# Solvent evaporation from a spinning wafer: margin comments

**The line under comment.** "In laminar gas flow above a spinning wafer the mass-transfer coefficient is $k=F(\mathrm{Sc})\sqrt{\nu\omega}$, independent of radius, and $F\to\Lambda\,\mathrm{Sc}^{-2/3}$ at large Schmidt number, with $\Lambda=$ 0.620."

Here $\nu$ is the kinematic viscosity of the gas, $D$ the diffusivity of the vapour in it, $\mathrm{Sc}=\nu/D$, and $\omega$ the angular speed. The evaporation flux is $j=k\,(c_s-c_\infty)$, where $c_s$ is the vapour concentration at the film surface and $c_\infty$ that far above it.

**The question.** Ethyl lactate evaporates from a resist film into nitrogen. The wafer has a radius of 100 mm and spins at 1000 revolutions per minute. How does evaporation respond, in sign and size, when each of these is changed alone?

1. The spin speed rises to 2000 revolutions per minute.
2. The wafer radius shrinks to 75 mm.
3. The incoming nitrogen carries vapour at a fraction 0.2 of $c_s$.
4. The gas pressure falls from 100 kPa to 80 kPa at fixed temperature.
5. The diffusivity falls at fixed $\nu$.
6. The kinematic viscosity rises at fixed $D$.

The pair is represented by a model gas with assumed $\nu=$ 15 mm²/s and assumed $D=$ 7.5 mm²/s, so $\mathrm{Sc}=$ 2. Numbers that rest on these values belong to the model.

**Premises.** The flow is steady, laminar and axisymmetric, with constant properties. The film surface turns with the wafer, and $c_s$ is uniform over it. The vapour is dilute, so evaporation adds no normal gas velocity at the surface. The solution for an infinite disc is used up to the wafer edge.

## Comment 1: why the radius drops out

Measure height as $\zeta=z\sqrt{\omega/\nu}$ and write von Kármán's flow as

$$u_r=r\omega f(\zeta),\qquad u_\theta=r\omega g(\zeta),\qquad u_z=-\sqrt{\nu\omega}\,q(\zeta).$$

Continuity gives $q'=2f$, with $q(0)=0$. The inflow $u_z$ contains no $r$. A concentration that depends on $z$ alone therefore satisfies the vapour equation: the radial convection and radial diffusion terms vanish, and the boundary values are uniform.

With $\theta=(c-c_\infty)/(c_s-c_\infty)$, what remains is

$$\theta''=-\mathrm{Sc}\,q\,\theta',\qquad \theta(0)=1,\quad \theta(\infty)=0.$$

Let $P(\zeta)=\int_0^\zeta q\,d\zeta'$. One integration gives $\theta'=\theta'(0)\,e^{-\mathrm{Sc}P}$. A second one, with the boundary values, gives

$$-\theta'(0)=\frac1I,\qquad I(\mathrm{Sc})=\int_0^\infty e^{-\mathrm{Sc}P}\,d\zeta .$$

The surface flux is $-D\,\partial c/\partial z$, hence

$$k=\frac{D}{I}\sqrt{\frac{\omega}{\nu}}=F(\mathrm{Sc})\sqrt{\nu\omega},\qquad F=\frac{1}{\mathrm{Sc}\,I}.$$

## Comment 2: where the two-thirds power comes from

Two data of von Kármán's solution are taken as given: the wall slope $a=f'(0)=$ 0.51023 and the far inflow $q_\infty=$ 0.88447. Near the wall $f\approx a\zeta$, so $q\approx a\zeta^2$ and $P\approx a\zeta^3/3$. At large $\mathrm{Sc}$ the integral $I$ is confined to this region:

$$I\to\Gamma(4/3)\left(\frac{3}{a\,\mathrm{Sc}}\right)^{1/3},\qquad F\to\Lambda\,\mathrm{Sc}^{-2/3},\qquad \Lambda=\frac{(a/3)^{1/3}}{\Gamma(4/3)}.$$

At small $\mathrm{Sc}$ the integral is dominated by large $\zeta$, where $P\approx q_\infty\zeta$. Then $I\to1/(\mathrm{Sc}\,q_\infty)$ and $F\to q_\infty$: the inflow sets the rate, and $D$ drops out of $k$.

The square root of $\omega$ needs neither limit. It follows from $\mathrm{Sc}$ being independent of $\omega$.

## Comment 3: what can be said between the limits

Define the response to diffusivity as $s=(\partial\ln k/\partial\ln D)_{\nu,\omega}$. Differentiating $F=1/(\mathrm{Sc}\,I)$ gives

$$s=1-\langle \mathrm{Sc}\,P\rangle,\qquad \langle X\rangle=\frac1I\int_0^\infty X\,e^{-\mathrm{Sc}P}\,d\zeta .$$

Integrating $I$ by parts gives $\langle\mathrm{Sc}\,\zeta q\rangle=1$. A comparison of $P$ with $\zeta q$ will therefore bound $s$.

The radial momentum equation is $f''=f^2-g^2-qf'$. Its derivative, with $q'=2f$, is $f'''=-2gg'-qf''$, or

$$\left(f''e^{P}\right)'=-2gg'\,e^{P}.$$

The swirl $g$ is taken to fall monotonically from 1 to 0, so the right side is not negative. Since $f''(0)=-1$, the curvature $f''$ starts negative and changes sign at most once. Because $f$ starts at zero with positive slope and returns to zero far away, the change does occur. Thus $f'$ falls from $a$ to a negative value and then rises to zero. This gives $f\ge0$ and $f'\le a$.

- **Lower comparison.** $P''=2f\ge0$ and $P(0)=0$, so $P\le\zeta q$.
- **Upper comparison.** $(f-\zeta f')'=-\zeta f''$. The bracket rises from zero and then falls towards zero, as $f$ and $\zeta f'$ vanish far away, so it is never negative. Since $(q-\zeta f)'=f-\zeta f'$ and $(3P-\zeta q)'=2(q-\zeta f)$, two integrations give $\zeta q\le3P$.

Together these yield $1/3\le\langle\mathrm{Sc}\,P\rangle\le1$, and therefore

$$0\le s\le\frac23 .$$

The bound $f'\le a$ also gives $P\le a\zeta^3/3$, hence $F\le\Lambda\,\mathrm{Sc}^{-2/3}$ at every $\mathrm{Sc}$. The large-$\mathrm{Sc}$ formula is a ceiling.

## Comment 4: a profile for numbers at moderate Schmidt number

To place a number inside these bounds, assume the closure

$$q_m=q_\infty\left(1-e^{-\lambda\zeta}\right)^2,\qquad \lambda=\sqrt{a/q_\infty}.$$

It reproduces the given wall slope and far inflow. Its integral is

$$P_m=q_\infty\zeta-\frac{q_\infty}{\lambda}\left(\frac32-2e^{-\lambda\zeta}+\frac12e^{-2\lambda\zeta}\right).$$

At the starting speed the closure gives $F=$ 0.275 and $k=$ 10.9 mm/s. The ceiling is 15.5 mm/s. Changes 1 to 4 below do not depend on the closure.

$F=k/\sqrt{\nu\omega}$ from the closure is plotted against $\mathrm{Sc}$, with $a=$ 0.51023 and $q_\infty=$ 0.88447 held fixed, together with its two limits. The curve leaves the level $q_\infty$ at small $\mathrm{Sc}$ and approaches the ceiling from below at large $\mathrm{Sc}$. The model gas, at $\mathrm{Sc}=$ 2, lies in the bend between them, where the ceiling is 1.42 times the closure value.

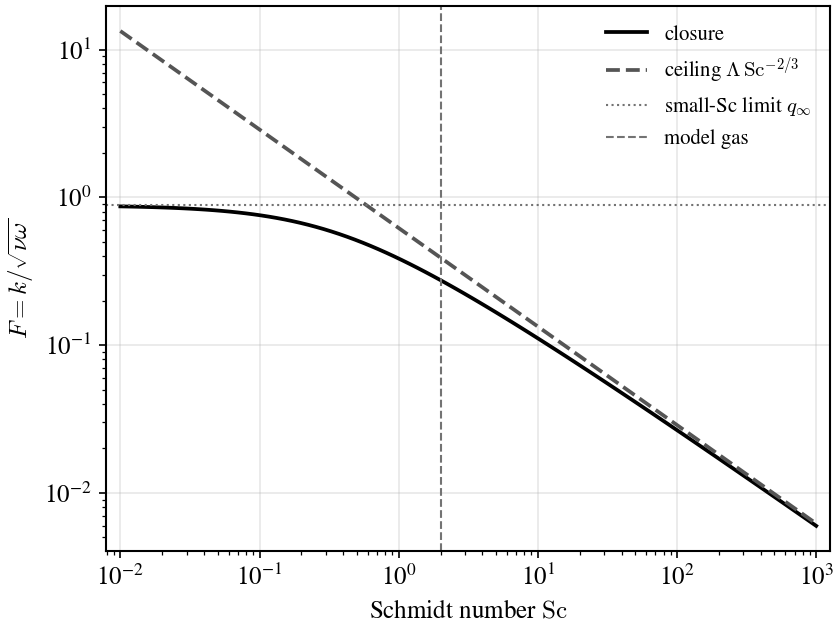

## Comment 5: the six responses

### Change 1: faster spin

*Reasoning.* The vapour layer thickness scales as $\sqrt{\nu/\omega}$ at fixed $\mathrm{Sc}$. Faster spin thins it, so evaporation rises, by less than the ratio of speeds.

*Calculation.* $k_2/k_1=\sqrt{\omega_2/\omega_1}=$ 1.41, a rise of 41.4 %. The flux rises by this factor at every radius.

### Change 2: smaller wafer

*Reasoning.* The rim moves more slowly on the smaller wafer, but the inflow above each point is unchanged. The local flux stays the same. The total rate falls because there is less area.

*Calculation.* The total rate is

$$\int_0^R j\,2\pi r\,dr=\pi R^2k\,(c_s-c_\infty),$$

so it changes by the factor $(R_2/R_1)^2=$ 0.562, while $k_2/k_1=1$.

### Change 3: vapour in the incoming nitrogen

*Reasoning.* The vapour equation is linear, and the dilute vapour leaves the flow unchanged. Thus $k$ stays fixed, while the driving difference and the flux fall.

*Calculation.* Starting from $c_\infty=0$, the flux changes by the factor $1-x=$ 0.800, where $x=c_\infty/c_s$. To restore it by spinning faster, $(1-x)\sqrt{\omega'/\omega}=1$ is required:

$$\frac{\omega'}{\omega}=\frac{1}{(1-x)^2}.$$

This factor is 1.56.

### Change 4: lower pressure

*Reasoning.* In a dilute ideal gas at fixed temperature the dynamic viscosity is independent of pressure $p$, and the density is proportional to $p$. Hence $\nu\propto1/p$; kinetic theory also gives $D\propto1/p$. Their ratio $\mathrm{Sc}$ stays fixed. With $c_s$ held fixed, evaporation rises through $\sqrt\nu$.

*Calculation.* $k_2/k_1=\sqrt{p_1/p_2}=$ 1.12, a rise of 11.8 %. The large-$\mathrm{Sc}$ form $k\propto D^{2/3}\nu^{-1/6}\omega^{1/2}$ gives the same power, since $2/3-1/6=1/2$. Changing $\nu$ there while leaving $D$ fixed would give the wrong sign.

### Change 5: smaller diffusivity at fixed viscosity

Let $D$ fall to an assumed 6 mm²/s.

*Reasoning.* Slower diffusion weakens transport through the layer, but the layer also becomes thinner against the inflow. Evaporation cannot rise, and its fractional change is smaller than that of $D$.

*Calculation.* Integrating $0\le s\le2/3$ from the old to the new diffusivity gives

$$\left(\frac{D_2}{D_1}\right)^{2/3}\le\frac{k_2}{k_1}\le1 .$$

The lower bound is 0.862. The closure gives $k_2/k_1=$ 0.889, a fall of 11.1 %.

### Change 6: larger viscosity at fixed diffusivity

Let $\nu$ rise to an assumed 18 mm²/s.

*Reasoning.* The factor $\sqrt\nu$ suggests a rise, but $\mathrm{Sc}$ grows too and lowers $F$. The two effects compete, so the prefactor alone does not fix the sign.

*Calculation.* At fixed $D$ and $\omega$,

$$\frac{\partial\ln k}{\partial\ln\nu}=\frac12-s,\qquad -\frac16\le\frac12-s\le\frac12 .$$

The ratio $k_2/k_1$ therefore lies between 0.970 and 1.10. The small-$\mathrm{Sc}$ limit has exponent $1/2$ and gives a rise. The large-$\mathrm{Sc}$ limit has exponent $-1/6$ and gives a fall. Between them, these bounds settle the maximum size of the response and leave its sign open.

## Answers side by side

| Change | Local flux, new/old | Sign |
|---|---:|---|
| Faster spin | 1.41 | rise |
| Smaller wafer | 1 | none |
| Vapour in nitrogen | 0.800 | fall |
| Lower pressure | 1.12 | rise |
| Smaller $D$, fixed $\nu$ | 0.889 (closure) | fall |
| Larger $\nu$, fixed $D$ | 0.970 to 1.10 | open |